# Which layer can you afford to get wrong?

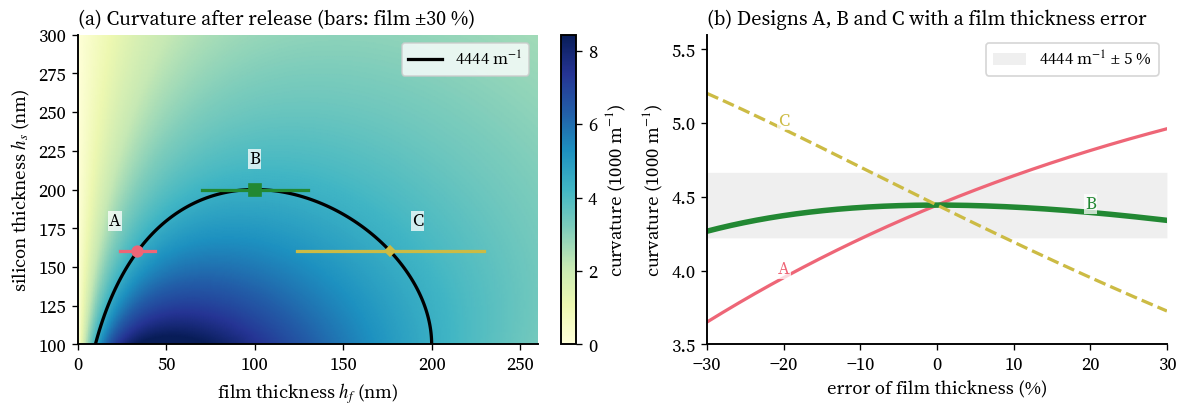

A thin silicon layer carries a tensile oxide on its upper face. Once etched free from the wafer, it curls towards the film. The map shows the calculated curvature for linear elastic layers with equal biaxial moduli and a mismatch strain of 0.001. This strain is uniform and independent of both thicknesses, as when the film grows at constant stress on silicon held flat until release. The plate is small enough for in-plane stretching to be neglected.

You need a curvature of 4444 m⁻¹, within ±5 %. Two production lines are available:

- **Line 1** delivers the silicon thickness exactly, but the film thickness may be off by up to ±20 %.
- **Line 2** holds the film to ±1 %, but the silicon thickness may be off by up to ±8 %.

**1.** Which of the designs A, B and C do you send to line 1?

**2.** Which of the three do you send to line 2? Panel (b) varies only the film thickness, yet it is enough to decide. Use it without a formula for the curvature.

**3.** You may now choose any point on the black curve in panel (a). Which pair of thicknesses suits line 2 best, and what curvature error remains?

## Solution

**1.** In panel (b), follow each curve from −20 % to +20 % and check whether it stays inside the grey band. Only B does. In panel (a), B sits where the black contour runs horizontally: a small sideways step, which changes the film alone, stays on the contour to first order.

**2.** The missing information comes from dimensions. The mismatch strain is a pure number, so the two thicknesses are the only lengths in the problem. Scale both up by 1 % and the curvature, an inverse length, falls by 1 %. Let $S_f$ and $S_s$ be the relative change of curvature per relative change of film and silicon thickness. Then, for every design,

$$S_f+S_s=-1 .$$

Each slope at the centre of panel (b) therefore also gives the response to a silicon error.

For C, the curvature drops from about 4.7 to about 4.2 (in 1000 m⁻¹) between −10 % and +10 %:

$$S_f\approx\frac{-0.5}{4.44\times0.20}\approx-0.56,\qquad S_s\approx-0.44 .$$

An 8 % silicon error costs about 3.5 %, and a 1 % film error adds at most about 0.6 %. The total of 4.1 % fits the tolerance.

B has a flat curve, so $S_f=0$ and $S_s=-1$. The silicon error passes in full into the curvature, and 8 % is too much. A is worse still: its slope is positive, so $S_s$ must be more negative than −1.

Line 2 gets C. Its steep fall in panel (b) is what helps here: thicker silicon lowers the curvature less when thicker film already lowers it.

**3.** A silicon error is a vertical step in panel (a). The best point is therefore where the black contour itself runs vertically. Follow it down the right-hand side to the lower edge of the map: it becomes vertical at a film thickness of about 200 nm, on 100 nm of silicon.

There $S_s=0$, so $S_f=-1$, and the 1 % film error gives a 1 % curvature error. The silicon error enters only at second order. Its size can be checked with the expression behind the map,

$$\kappa=\frac{6\,\epsilon_m h_f h_s}{(h_f+h_s)^3},$$

where $\kappa$ is the curvature, $\epsilon_m$ the mismatch strain, and $h_f$ and $h_s$ the film and silicon thicknesses. With $h_f=200$ nm, silicon of 92 nm gives 4434 m⁻¹ and silicon of 108 nm gives 4436 m⁻¹, both about 0.2 % below target. The remaining error is thus little more than 1 %, compared with about 4 % for C.

The formula also shows why this optimum has the thicknesses of B exchanged: swapping $h_f$ and $h_s$ leaves $\kappa$ unchanged. **Choose 100 nm of film on 200 nm of silicon when the film is poorly controlled, and 200 nm on 100 nm when the silicon is.** Neither choice protects against an error in the mismatch strain, which enters the curvature in full proportion everywhere on the map.